# Choosing a chain and a mesh for a given field

Suppose an insulating chain must hold its polarised state at 2 MV/cm for at least 1 ms, counted per cell and spin. Two model chains of independent electrons are on offer, with alternating hopping energies $t_1$ and $t_2$, the same 0.25 nm cell and the same gap, $2(t_1-t_2)=1.6$ eV. The polarised state is computed as a local energy minimum on $N$ k points. That minimum disappears once the potential drop along $N$ cells reaches roughly $2\pi$ times the gap.

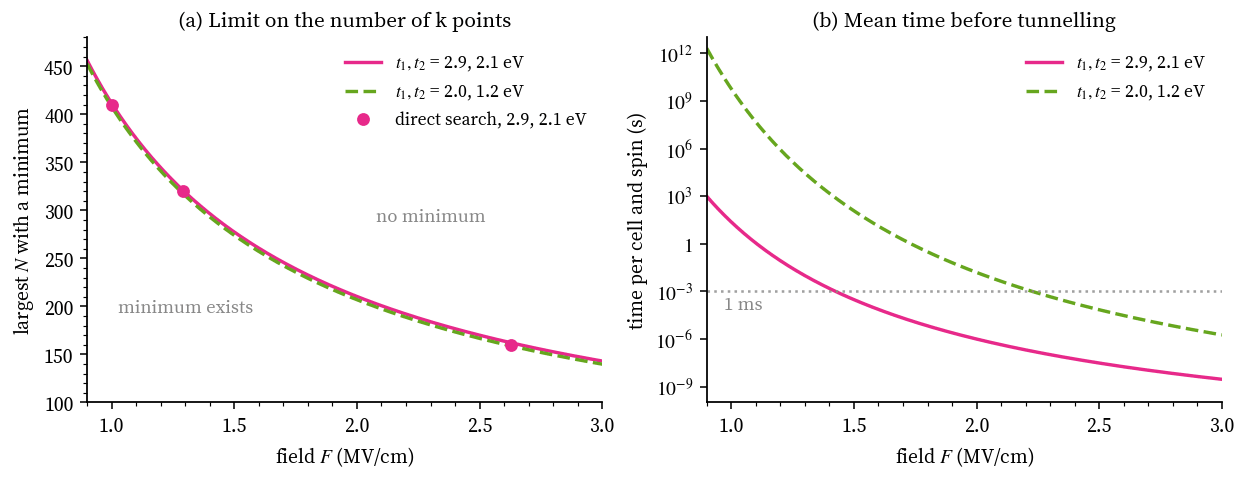

Go up from 2 MV/cm in (a). The curves nearly coincide, because the gap sets the limit: a mesh of 180 points serves both chains. In (b) the same field meets the curves about four decades apart, on opposite sides of the dotted line. Take the chain that lies above it.

The hoppings decide here. The Landau–Zener tunnelling exponent varies as $1/\sqrt{t_1t_2}$ at fixed gap and field, so weaker hopping means a longer wait. A converged minimum therefore says nothing about lifetime.

If only the other chain is available, lower the field until its curve meets the dotted line. At that field, (a) allows nearly 300 points. For a real sample, defects and heating may set a lower limit.